# Oxygen-atom demand of cyclopentadienyl combustion in ZrO₂ growth

## Problem

A planar model surface in plasma-enhanced ZrO₂ growth carries cyclopentadienyl ligands, C₅H₅, each bound to one surface Zr atom. The oxygen step is to replace every ligand by one surface OH group and to release its remaining atoms as CO₂ and H₂O.

Data:

- ligand density (assumed): $N_L$ = 2.5 nm⁻²
- constant flux of O atoms striking the surface: $J$ = 10¹⁷ cm⁻² s⁻¹
- planned plasma pulse: $t_p$ = 20 ms

The incident O atoms are the sole source of the oxygen in the products: neither other plasma species nor the oxide contributes any. Flux and ligand density refer to the same planar area.

Find (a) the number of O atoms needed per ligand, (b) the lower bound on the pulse time for complete conversion, and (c) the largest fraction of ligands that the planned pulse can convert.

## Result

For a ligand CₓHᵧN_z with $y\ge 1$, converted to one surface OH, CO₂, H₂O and N₂, the demand per ligand and the time bound are

$$
n_O = 2x+\frac{y+1}{2},\qquad t \ge t_{\min}=\frac{N_L\,n_O}{J}.
$$

For C₅H₅ this gives:

- (a) $n_O$ = 13
- (b) $t_{\min}$ = 32.5 ms
- (c) a converted fraction of at most 61.5 %

## Solution

**Demand per ligand.** Let M be the surface metal atom. Write the reaction with unknown coefficients:

$$
\mathrm{M{-}C}_x\mathrm{H}_y\mathrm{N}_z + n_O\,\mathrm{O}
\rightarrow \mathrm{M{-}OH} + b\,\mathrm{CO_2} + c\,\mathrm{H_2O} + d\,\mathrm{N_2}.
$$

The balances of C, H and N give

$$
b=x,\qquad c=\frac{y-1}{2},\qquad d=\frac{z}{2}.
$$

One hydrogen atom stays in the OH group, which is why $y-1$ appears and why $y\ge1$ is required. The oxygen balance is then

$$
n_O = 1+2b+c = 1+2x+\frac{y-1}{2}=2x+\frac{y+1}{2}.
$$

Nitrogen leaves as N₂ and takes up no oxygen, so $z$ drops out. A half-integer coefficient is an average over many ligands.

For $x=y=5$ and $z=0$ the reaction is

$$
\mathrm{Zr{-}C_5H_5}+13\,\mathrm{O}\rightarrow \mathrm{Zr{-}OH}+5\,\mathrm{CO_2}+2\,\mathrm{H_2O}.
$$

Of the 13 O atoms, 10 go into CO₂, 2 into H₂O and 1 into the OH group.

**Time bound.** Let $N_c(t)$ be the number of fully converted ligands per area. Their products contain $n_O N_c$ oxygen atoms per area, which cannot exceed the number that has arrived:

$$
n_O\,N_c(t)\le\int_0^t J\,dt' = Jt.
$$

Complete conversion means $N_c=N_L$, hence $t\ge N_L n_O/J$. Equality requires every incident O atom to end in a product. Atoms that recombine or leave unreacted lengthen the step.

The required dose is

$N_L n_O$ = (2.50 × 10¹⁴ cm⁻²) × 13 = 3.25 × 10¹⁵ cm⁻².

Division by the flux gives

$t_{\min}$ = (3.25 × 10¹⁵ cm⁻²) / (10¹⁷ cm⁻² s⁻¹) = 0.0325 s = 32.5 ms.

**Planned pulse.** Since $t_p<t_{\min}$, the pulse cannot convert all ligands. The same inequality at $t=t_p$ gives

$$
\frac{N_c}{N_L}\le\frac{J\,t_p}{n_O N_L}=\frac{t_p}{t_{\min}}.
$$

The pulse delivers 2.00 × 10¹⁵ O atoms per cm², so the converted fraction is at most 61.5 %. At least 38.5 % of the ligands are not fully converted, whatever the reaction rates.

The plot below shows the upper bound on the converted fraction $N_c/N_L$ of the C₅H₅ ligands against the pulse time, for $J$ = 10¹⁷ cm⁻² s⁻¹ and $N_L$ = 2.5 nm⁻². The bound rises in proportion to the pulse time until it permits complete conversion at $t_{\min}$. The planned pulse ends on the rising part, where the supply of O atoms still limits the conversion.

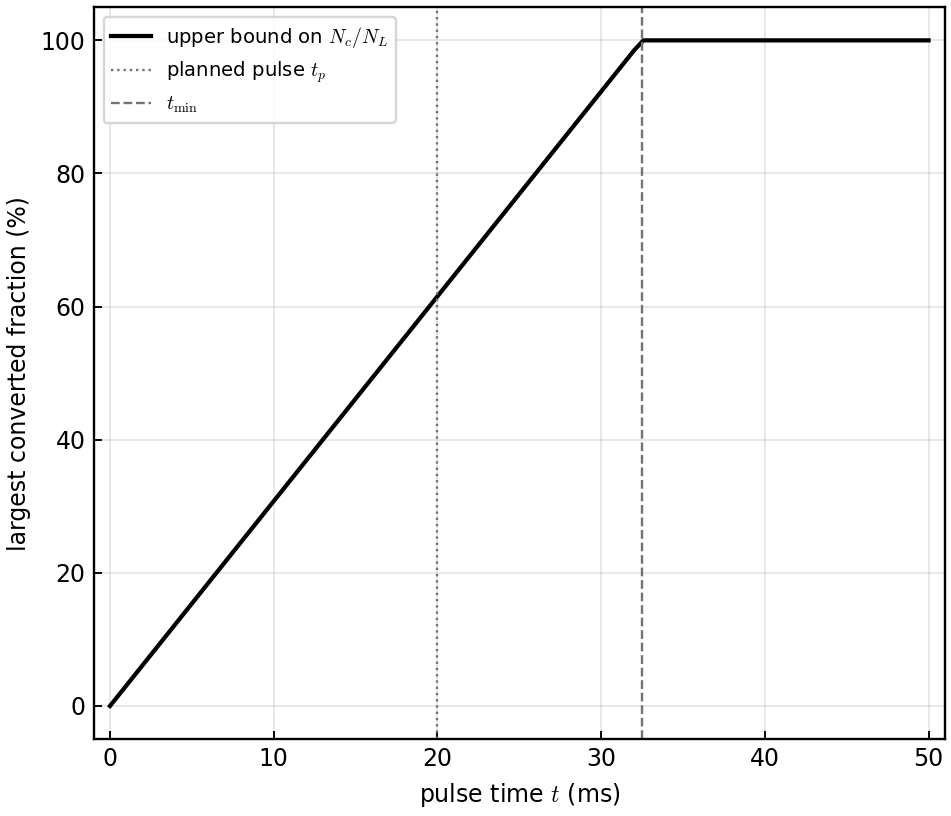

